\section*{Why does the energy of a CMOS transition not depend on the pull-up resistance?}

\subsection*{Question}

I am estimating the power of a micrometre-era CMOS gate that runs from a 5~V supply and drives a load of 100~fF. A resistor heats up at the rate $i^2R$, so I expected a wider pull-up transistor, with its lower resistance, to waste less energy per transition. But the formula I was given for the energy taken from the supply, $CV^2$, contains no resistance at all.

Where does the resistance go? Does the result survive for a transistor, whose current is not proportional to its voltage? And I have two formulas for the mean power, $aCV^2f$ and $\tfrac12 aCV^2f$. Which one should I use?

\subsection*{Answer}

The resistance sets how fast the charge moves. The energy depends on how much charge moves and on the voltage it falls through, and both are fixed by the end points of the transition. A full rise takes $CV^2$ from the supply, turns $\tfrac12CV^2$ into heat in the pull-up and leaves $\tfrac12CV^2$ on the load. The next full fall turns that stored half into heat in the pull-down. The mean power is $aCV^2f$ if $a$ counts rising transitions per clock cycle, and $\tfrac12aCV^2f$ if $a$ counts rising and falling ones together. Here is the derivation.

\subsubsection*{Premises and sign conventions}

Voltages are measured from ground, and $v(t)$ is the output voltage.

\begin{enumerate}
\item The supply is an ideal source of constant voltage $V$.
\item The load is a fixed capacitance $C$ from the output to ground. It holds the charge $Cv$ and includes the capacitance that the transistors themselves add to the output.
\item The pull-up carries a current $i_p$ from the supply to the output, and the pull-down carries a current $i_n$ from the output to ground. Each current may be any function of the voltage across its element and of time, the latter because the gate voltage may be changing. It has the sign of that voltage or is zero. Neither element stores energy, so the product of its voltage and current is heat.
\item During a rise $i_n=0$, and during a fall $i_p=0$. There is no leakage.
\item Every transition runs from one rail to the other. If the output approaches a rail asymptotically, the end value is the limit.
\end{enumerate}

Conservation of charge at the output node gives
\begin{equation}
C\,\frac{dv}{dt}=i_p-i_n .
\label{node}
\end{equation}

\subsubsection*{Step 1: what the supply delivers during a rise}

Let the output go from $v_0$ at time $t_0$ to $v_1$ at time $t_1$. I keep these end points general because the numerical example needs them. With $i_n=0$, equation (\ref{node}) reads $i_p=C\,dv/dt$. The supply delivers the power $Vi_p$, and since $V$ and $C$ are constant they come out of the integral:
\begin{equation}
E_{\rm s}=\int_{t_0}^{t_1}V\,i_p\,dt
=CV\int_{t_0}^{t_1}\frac{dv}{dt}\,dt
=CV\,(v_1-v_0).
\label{supply}
\end{equation}
For a full rise, $v_0=0$ and $v_1=V$, so
\begin{equation}
E_{\rm s}=CV^2 .
\label{cv2}
\end{equation}
This is the charge $CV$ multiplied by the voltage $V$ at which the source supplies it.

\subsubsection*{Step 2: what the pull-up dissipates}

The voltage across the pull-up is $V-v$, so its heating power is
\begin{equation}
(V-v)\,i_p=C\,(V-v)\,\frac{dv}{dt}
=-\frac{d}{dt}\left[\frac{C}{2}(V-v)^2\right].
\label{exact}
\end{equation}
The right-hand side is a total time derivative. Its integral therefore depends on the end points and not on the path between them:
\begin{equation}
E_{\rm up}=\frac{C}{2}\left[(V-v_0)^2-(V-v_1)^2\right].
\label{up}
\end{equation}
For a full rise the second square vanishes and
\begin{equation}
E_{\rm up}=\tfrac12CV^2 .
\label{half}
\end{equation}
This is where the resistance goes. The current law of the pull-up decides $v(t)$, but equation (\ref{exact}) has already replaced the current by $C\,dv/dt$, and the integral removes the remaining dependence on time. No linearity was assumed.

The energy balance closes. The load receives the power $vi_p=Cv\,dv/dt$, which integrates to $\tfrac12C(v_1^2-v_0^2)$. Adding this to equation (\ref{up}) gives $CV(v_1-v_0)$, in agreement with equation (\ref{supply}).

The factor one half also has a direct reading. The first bit of charge falls through the whole voltage $V$ in the pull-up, and the last bit falls through none. The drop decreases linearly with the charge already delivered, so its mean over the charge is $V/2$. The heat is then $CV\times V/2$.

\subsubsection*{Step 3: the fall}

Now $i_p=0$, so the supply delivers nothing. Equation (\ref{node}) gives $i_n=-C\,dv/dt$, and the pull-down has the voltage $v$ across it. For a full fall from $V$ to $0$,
\begin{equation}
E_{\rm down}=\int v\,i_n\,dt=-C\int_V^0 v\,dv=\tfrac12CV^2 .
\label{down}
\end{equation}
This is the energy that the rise had left on the load. One rise and one fall together dissipate $CV^2$, which is what the supply delivered during the rise.

\subsubsection*{Step 4: your resistor argument, carried through}

Take a linear pull-up of resistance $R$, switched on at $t=0$ with $v=0$. Then $C\,dv/dt=(V-v)/R$, with the solution $V-v=Ve^{-t/RC}$ and the current $i_p=(V/R)e^{-t/RC}$. The heat is
\begin{equation}
\int_0^\infty R\,i_p^2\,dt
=\frac{V^2}{R}\int_0^\infty e^{-2t/RC}\,dt
=\frac{V^2}{R}\cdot\frac{RC}{2}
=\tfrac12CV^2 .
\label{resistor}
\end{equation}
Halving $R$ doubles the initial heating power $V^2/R$ and halves the time $RC/2$ for which it effectively lasts. Your expectation would hold at a given current, but here the current grows as the resistance falls.

A wider transistor can still change the energy through $C$. If the extra width adds $\Delta C$ to the output, equation (\ref{cv2}) says that each full rise draws an extra $\Delta C\,V^2$.

\subsubsection*{Step 5: the same check for a transistor}

Let the pull-up be a p-channel transistor with its source at the supply and its drain at the output. Its gate is stepped to ground at $t=0$, when $v=0$. I describe it by the square-law model without channel-length modulation, with gain factor $\beta$ and threshold magnitude $V_t<V$. Write $u=V-v$ for the source-drain voltage and $V_o=V-V_t$ for the overdrive. Then
\begin{equation}
i_p=
\begin{cases}
\tfrac12\beta V_o^2, & u\ge V_o,\\[2pt]
\beta\left(V_ou-\tfrac12u^2\right), & 0\le u\le V_o .
\end{cases}
\label{square}
\end{equation}

\emph{Saturation.} The current is constant, so $v=\beta V_o^2t/(2C)$. This phase ends when $u=V_o$, that is when $v=V_t$, at the time
\begin{equation}
t_{\rm sat}=\frac{2CV_t}{\beta V_o^2}.
\label{tsat}
\end{equation}
The heat produced up to then is
\begin{equation}
\int_0^{t_{\rm sat}}\left(V-\frac{\beta V_o^2t}{2C}\right)\frac{\beta V_o^2}{2}\,dt
=CVV_t-\tfrac12CV_t^2 .
\label{phase1}
\end{equation}

\emph{Triode region.} Here $C\,du/dt=-\beta(V_ou-\tfrac12u^2)$. With $w=u/V_o$ and $\tau=\beta V_o(t-t_{\rm sat})/C$ this becomes
\begin{equation}
\frac{dw}{d\tau}=-\left(w-\tfrac12w^2\right),\qquad w(0)=1 .
\label{ode}
\end{equation}
The substitution $y=1/w$ makes it linear: $dy/d\tau=y-\tfrac12$ with $y(0)=1$. Hence $y=\tfrac12(1+e^\tau)$ and
\begin{equation}
w=\frac{2}{1+e^{\tau}} .
\label{w}
\end{equation}
The heat in this phase is
\begin{equation}
\int_{t_{\rm sat}}^{\infty}u\,i_p\,dt
=CV_o^2\int_0^\infty w\left(w-\tfrac12w^2\right)d\tau
=CV_o^2\int_0^1w\,dw=\tfrac12CV_o^2 ,
\label{phase2}
\end{equation}
where equation (\ref{ode}) turned the integral over $\tau$ into one over $w$.

Adding the two phases, with $V_o=V-V_t$,
\begin{equation}
CVV_t-\tfrac12CV_t^2+\tfrac12C(V-V_t)^2=\tfrac12CV^2 .
\label{sum}
\end{equation}
Both $\beta$ and $V_t$ have dropped out. They do set the duration. The gap $u$ has shrunk to a small fraction $\delta$ of $V$, with $\delta V<V_o$, at the time found by setting $w=\delta V/V_o$ in equation (\ref{w}):
\begin{equation}
t_\delta=\frac{2CV_t}{\beta V_o^2}
+\frac{C}{\beta V_o}\ln\left(\frac{2V_o}{\delta V}-1\right).
\label{settle}
\end{equation}

\subsubsection*{Step 6: from energy to mean power}

Watch the node for $N$ clock cycles at clock frequency $f$, which takes the time $N/f$. Start and stop the observation with the node at a rail. Let there be $n_r$ full rises and $n_f$ full falls. By equation (\ref{cv2}) the mean supply power is
\begin{equation}
P=\frac{n_r\,CV^2}{N/f}=a\,CV^2f,\qquad a=\frac{n_r}{N}.
\label{power}
\end{equation}
The heat produced in the same time is
\begin{equation}
(n_r+n_f)\,\tfrac12CV^2
=n_r\,CV^2+(n_f-n_r)\,\tfrac12CV^2 .
\label{heat}
\end{equation}
Rises and falls alternate, so $n_f-n_r$ is $-1$, $0$ or $1$. The last term is therefore at most $\tfrac12CV^2$ in magnitude, and its contribution to the mean power vanishes as $N$ grows. It is zero for any whole number of periods of a repeating pattern. The mean dissipated power then equals the mean supply power.

This settles your two formulas. If $a'$ counts transitions in both directions, then $a'=2a$ in the long-time mean, and equation (\ref{power}) becomes $P=\tfrac12a'CV^2f$. The two expressions are the same power under two counting conventions. A node that rises once and falls once in every cycle has $a=1$ and $a'=2$.

\subsubsection*{Step 7: what the premises contribute}

\emph{No overlap of the two currents.} Suppose the pull-down also conducts during a rise and passes the charge $Q=\int i_n\,dt$. Equation (\ref{node}) gives $i_p=C\,dv/dt+i_n$, so the supply delivers $CV^2+VQ$ in a full rise. The heating power of both elements together is
\begin{equation}
(V-v)\,i_p+v\,i_n=C(V-v)\frac{dv}{dt}+V\,i_n ,
\label{overlap}
\end{equation}
which integrates to $\tfrac12CV^2+VQ$. The overlap adds $VQ$ to both totals, and this term does depend on the transistors.

\emph{Load tied to ground.} Suppose the load consists of $C_1$ from the supply to the output and $C_2$ from the output to ground. During a rise the node equation is $i_p=(C_1+C_2)\,dv/dt$. The total supply current includes the current through $C_1$, which is $-C_1\,dv/dt$, so it equals $C_2\,dv/dt$. The rise draws $C_2V^2$. During a fall the supply current is $-C_1\,dv/dt$, which draws $C_1V^2$. A full cycle draws $(C_1+C_2)V^2$, so equation (\ref{power}) keeps its form with $C=C_1+C_2$, although the supply now delivers its energy in two portions.

\emph{Constant supply.} Raise the supply from $0$ to $V$ in $n$ equal steps and let the output settle after each one. In every step the voltage across the pull-up starts at $V/n$ and decays to zero, so equation (\ref{up}), applied with the supply voltage of that step, gives the heat $\tfrac12C(V/n)^2$. The whole rise dissipates
\begin{equation}
n\cdot\frac{C}{2}\left(\frac{V}{n}\right)^2=\frac{CV^2}{2n}.
\label{steps}
\end{equation}
The loss of $\tfrac12CV^2$ thus belongs to charging from a constant voltage, and a different supply waveform changes it where a different resistance does not.

\subsubsection*{Numbers for your gate}

Take $V=5$~V, $C=100$~fF and a clock of 20~MHz. Let the output follow the repeating eight-cycle pattern $0,1,1,0,0,1,0,0$, with each change at the start of a cycle. For both transistors I use the square-law model with an assumed gain factor $\beta=0.2$~mA/V$^2$ and an assumed threshold magnitude $V_t=0.8$~V, and I let each gate voltage step at once.

First, the rail-to-rail premise. With $\delta=0.001$, equation (\ref{settle}) gives $t_\delta=0.929$~ns, which is shorter than the clock period of 50~ns. The fall obeys the same equations with $v$ in place of $u$. A transition that starts slightly inside a rail joins the same curve at a later point, so it settles no later. Every rise therefore starts at or below $\delta V$ and ends at or above $(1-\delta)V$. By equation (\ref{supply}) its supply energy falls short of $CV^2$ by at most the fraction $2\delta=0.002$ in this model.

For full transitions, the energies are
\begin{equation}
CV^2=2.50\ \text{pJ},\qquad
E_{\rm up}=E_{\rm down}=1.25\ \text{pJ}.
\end{equation}
The pattern has two rises in eight cycles, so $a=1/4$, and
\begin{equation}
P=a\,CV^2f=12.5\ \mu\text{W}.
\end{equation}
Half of this, 6.25~$\mu$W, heats the pull-up and the other half heats the pull-down.

The heat produced in the pull-up since the start of a rise from ground is plotted against time for your gate, with $V=5$~V, $C=100$~fF and $V_t=0.8$~V held fixed, for the gain factor used above, half of it and twice it. A larger $\beta$ makes the heat appear sooner, but all three curves level off at the same $\tfrac12CV^2$.

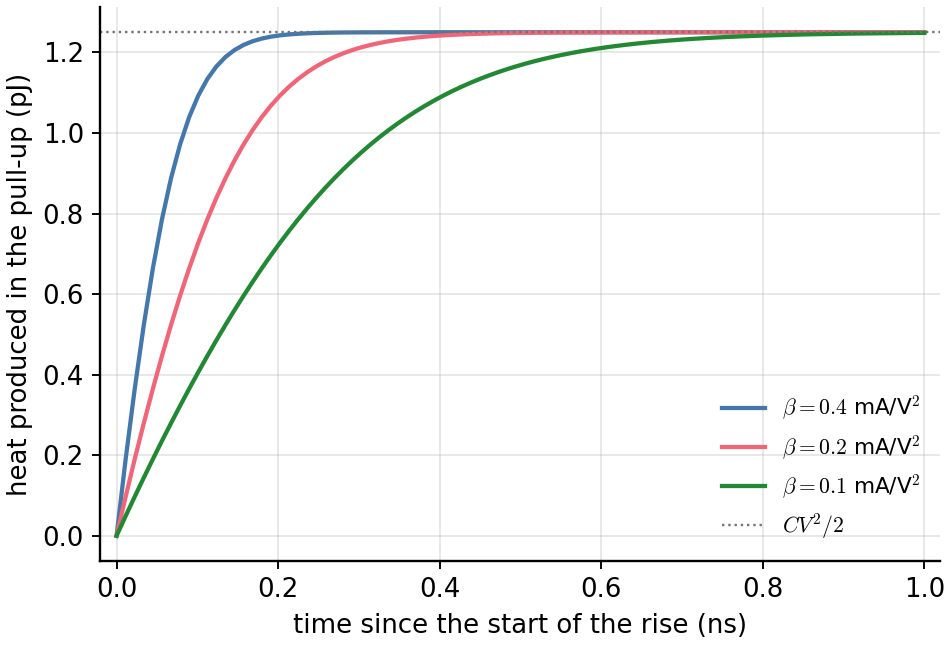

